\section{Critical amplitude and duration of a disturbing current pulse}

\subsection{Cell model and statement of the result}

Two identical cross-coupled inverters hold the state of an SRAM cell. Let $v_1$ and $v_2$ be the deviations of the two storage-node voltages from the metastable voltage, at which both nodes can rest at equal potential. Each node has capacitance $C$ to fixed potentials. Each inverter is linearised, with transconductance $g_m$ and output conductance $g$, where $g_m>g>0$. The access transistors are off. A supply disturbance is represented by currents $I_1(t)$ and $I_2(t)$, counted positive when they withdraw positive charge from nodes 1 and 2. Current balance gives
\begin{equation}
C\dot v_1=-g v_1-g_m v_2-I_1,\qquad
C\dot v_2=-g v_2-g_m v_1-I_2 .
\label{eq:nodes}
\end{equation}
Subtract the second equation from the first and define $x=v_1-v_2$ and $I=I_1-I_2$:
\begin{equation}
\dot x=\frac{x}{\tau}-\frac{I(t)}{C},\qquad \tau=\frac{C}{g_m-g}>0 .
\label{eq:model}
\end{equation}
The sum $v_1+v_2$ does not enter this equation. Equal currents at the two nodes cancel in $I$, so the supply disturbance acts on $x$ through the difference of its two node currents.

Without a disturbance, $x$ grows as $e^{t/\tau}$ and keeps its sign. The line $x=0$ is therefore the separatrix between the two stored states. The pulse begins at $t=0$, when the cell is in the linear region at $x(0)=x_0>0$. It is rectangular: $I(t)=I>0$ for $0<t<T$, and zero afterwards. The cell flips if $x$ is negative after the pulse, because it then runs towards the opposite state.

The result to be derived is that the cell flips if and only if
\begin{equation}
I>I_c(T)=\frac{I_\infty}{1-e^{-T/\tau}},\qquad I_\infty=\frac{Cx_0}{\tau}.
\label{eq:result}
\end{equation}

\subsection{First derivation: weighted charge}

This route follows the state to the end of the pulse and examines its sign there. Multiply Eq.~(\ref{eq:model}) by the integrating factor $e^{-t/\tau}$ and collect the terms in $x$:
\begin{equation}
\frac{d}{dt}\left(x\,e^{-t/\tau}\right)=-\frac{I(t)}{C}\,e^{-t/\tau}.
\end{equation}
Integration from $0$ to $T$ gives
\begin{equation}
x(T)=e^{T/\tau}\left[x_0-\frac1C\int_0^T I(t)\,e^{-t/\tau}\,dt\right].
\label{eq:weighted}
\end{equation}
After the pulse $x(t)=x(T)\,e^{(t-T)/\tau}$, so the sign of $x(T)$ decides the final state. The prefactor $e^{T/\tau}$ is positive. The cell therefore flips if and only if
\begin{equation}
\int_0^T I(t)\,e^{-t/\tau}\,dt>Cx_0 .
\label{eq:charge}
\end{equation}
The left side is the withdrawn charge, with each portion weighted by $e^{-t/\tau}$. Charge withdrawn late counts for less, because the initial separation has been amplified in the meantime.

For the rectangular pulse the integral is
\begin{equation}
I\int_0^T e^{-t/\tau}\,dt=I\tau\left(1-e^{-T/\tau}\right).
\end{equation}
Insert this in Eq.~(\ref{eq:charge}) and divide by the positive factor $\tau(1-e^{-T/\tau})$. The outcome is Eq.~(\ref{eq:result}). At equality $x(T)=0$, and the linear model stays on the separatrix, so the inequality is strict.

\subsection{Second derivation: time to reach the separatrix}

This route uses the velocity on the $x$ axis and asks how long the current must last. During the pulse
\begin{equation}
\dot x=-\frac1C\left(I-\frac{Cx}{\tau}\right).
\label{eq:velocity}
\end{equation}

Suppose first that $I\le I_\infty$. At $x=x_0$ the velocity is then zero or positive. It increases with $x$, so the state stays at $x_0$ or moves away from the separatrix. No duration produces a flip.

Suppose next that $I>I_\infty$. The velocity is then negative for every $x\le x_0$, and the state moves monotonically towards the separatrix. Separating the variables in Eq.~(\ref{eq:velocity}) gives the time at which it arrives:
\begin{equation}
T_c=\int_0^{x_0}\frac{C\,dx}{I-Cx/\tau}
=\left[-\tau\ln\left(I-\frac{Cx}{\tau}\right)\right]_0^{x_0}
=\tau\ln\frac{I}{I-I_\infty}.
\label{eq:duration}
\end{equation}
If $T<T_c$, the pulse ends with $x>0$ and the cell recovers. If $T>T_c$, the state has crossed $x=0$. Its velocity remains negative there, so the pulse ends with $x<0$ and the cell flips.

Equation~(\ref{eq:duration}) is the critical duration at a given amplitude. To obtain the critical amplitude at a given duration, rewrite $T>T_c$ in steps:
\begin{equation}
e^{T/\tau}>\frac{I}{I-I_\infty}
\iff I-I_\infty>I e^{-T/\tau}
\iff I\left(1-e^{-T/\tau}\right)>I_\infty .
\end{equation}
The last inequality is Eq.~(\ref{eq:result}). It also implies $I>I_\infty$, since $0<1-e^{-T/\tau}<1$, so it covers both cases.

\subsection{Limits of short and long pulses}

Put $u=T/\tau$. The charge carried by a pulse of critical amplitude is
\begin{equation}
Q_c=I_cT=Cx_0\,\frac{u}{1-e^{-u}}
=Cx_0\left(1+\frac u2+O(u^2)\right).
\end{equation}
For $T/\tau\to0$ the threshold is the fixed charge $Cx_0$. For $T/\tau\to\infty$ it is the fixed current $I_\infty=Cx_0/\tau$, at which the withdrawn current balances the regenerative current at $x_0$.

For every finite $T>0$, the inequalities $1-e^{-u}<u$ and $1-e^{-u}<1$ give
\begin{equation}
I_cT>Cx_0\qquad\text{and}\qquad I_c>I_\infty .
\end{equation}
A flip therefore requires both more charge than $Cx_0$ and more current than $I_\infty$. The following example shows that these two conditions together do not suffice.

\subsection{A nanosecond supply-noise pulse}

Consider a model of a 65~nm cell at a low retention voltage. The assumed parameters are $C=$ 1~fF, $g_m=$ 2.5~$\mu$A/V, $g=$ 0.5~$\mu$A/V and $x_0=$ 20~mV. The linear equations are assumed to hold over the voltages traversed during the pulse. They give $\tau=$ 0.500~ns. The sustained-current limit is $I_\infty=$ 40~nA, and the short-pulse charge $Cx_0$ equals 125 elementary charges.

For a pulse of duration $T=$ 1~ns, Eq.~(\ref{eq:result}) gives $I_c=$ 46.3~nA. Two pulses of this duration, one on each side of the threshold, give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Pulse A & Pulse B\\
\hline
Differential current $I$ (nA) & 50 & 44\\
Withdrawn charge $IT/e$ & 312 & 275\\
Critical duration $T_c$ (ns) & 0.805 & 1.20\\
Final difference $x(T)$ (mV) & −11.9 & 7.22\\
Outcome & flip & recovery\\
\hline
\end{tabular}
\end{center}

Here $e$ is the elementary charge. Pulse B exceeds both the charge $Cx_0$ and the current $I_\infty$, yet the cell recovers, because the pulse ends before its critical duration. These values belong to the model cell with the assumed parameters.

The critical amplitude $I_c(T)$ is compared with its short-pulse limit $Cx_0/T$ and its long-pulse limit $I_\infty$ in the figure, for fixed $C=$ 1~fF, $x_0=$ 20~mV and $\tau=$ 0.500~ns. The threshold lies above both limits and approaches $I_\infty$ as the pulse becomes longer. Pulse B falls in the gap, above both limits but below $I_c$, whereas pulse A lies above the threshold.

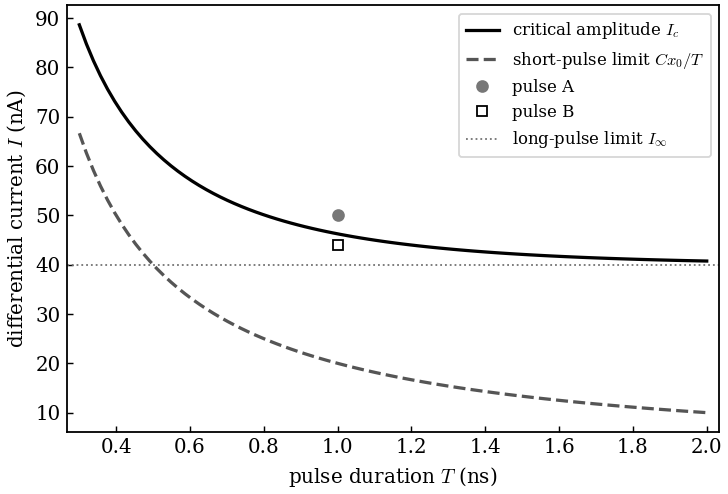

\subsection{What each route assumes}

Both routes assume that the disturbance acts through one variable $x$, that $C$ is constant, that the state at the start of the pulse is $x_0$, and that the undisturbed cell cannot cross $x=0$. For the stated formula, both also use a constant $\tau$ and a rectangular pulse. They differ in which of these premises can be relaxed.

The first route rests on linearity in $x$. It does not need a constant current, so Eq.~(\ref{eq:charge}) holds for any integrable waveform that ends at $T$. Nor does it need a constant growth rate. If the supply disturbance also modulates the conductances equally in both inverters, $1/\tau$ is replaced by $\lambda(t)=[g_m(t)-g(t)]/C$. The integrating factor then gives the flip condition
\begin{equation}
\int_0^T I(t)\exp\left(-\int_0^t\lambda(s)\,ds\right)dt>Cx_0,
\end{equation}
provided that $\lambda$ is positive after the pulse.

The second route rests on a velocity that does not depend explicitly on time during the pulse. The current and the cell characteristics must therefore be constant while it lasts. Linearity is not needed. Let the undisturbed motion be $\dot x=f(x)$, with $f$ continuously differentiable and $f(0)=0$. If $I>Cf(x)$ throughout $0\le x\le x_0$, separation of variables gives
\begin{equation}
T_c=\int_0^{x_0}\frac{C\,dx}{I-Cf(x)} .
\end{equation}
If instead $I\le Cf(x_1)$ at some $x_1$ in this interval, the state cannot pass below $x_1$, and no duration flips the cell. With $f(x)=x/\tau$ the integral returns Eq.~(\ref{eq:duration}).

The first route thus extends the criterion to other waveforms in a linear cell, and the second extends it to nonlinear one-variable cells under a rectangular pulse. Where the premises of both hold, they give the same threshold, Eq.~(\ref{eq:result}).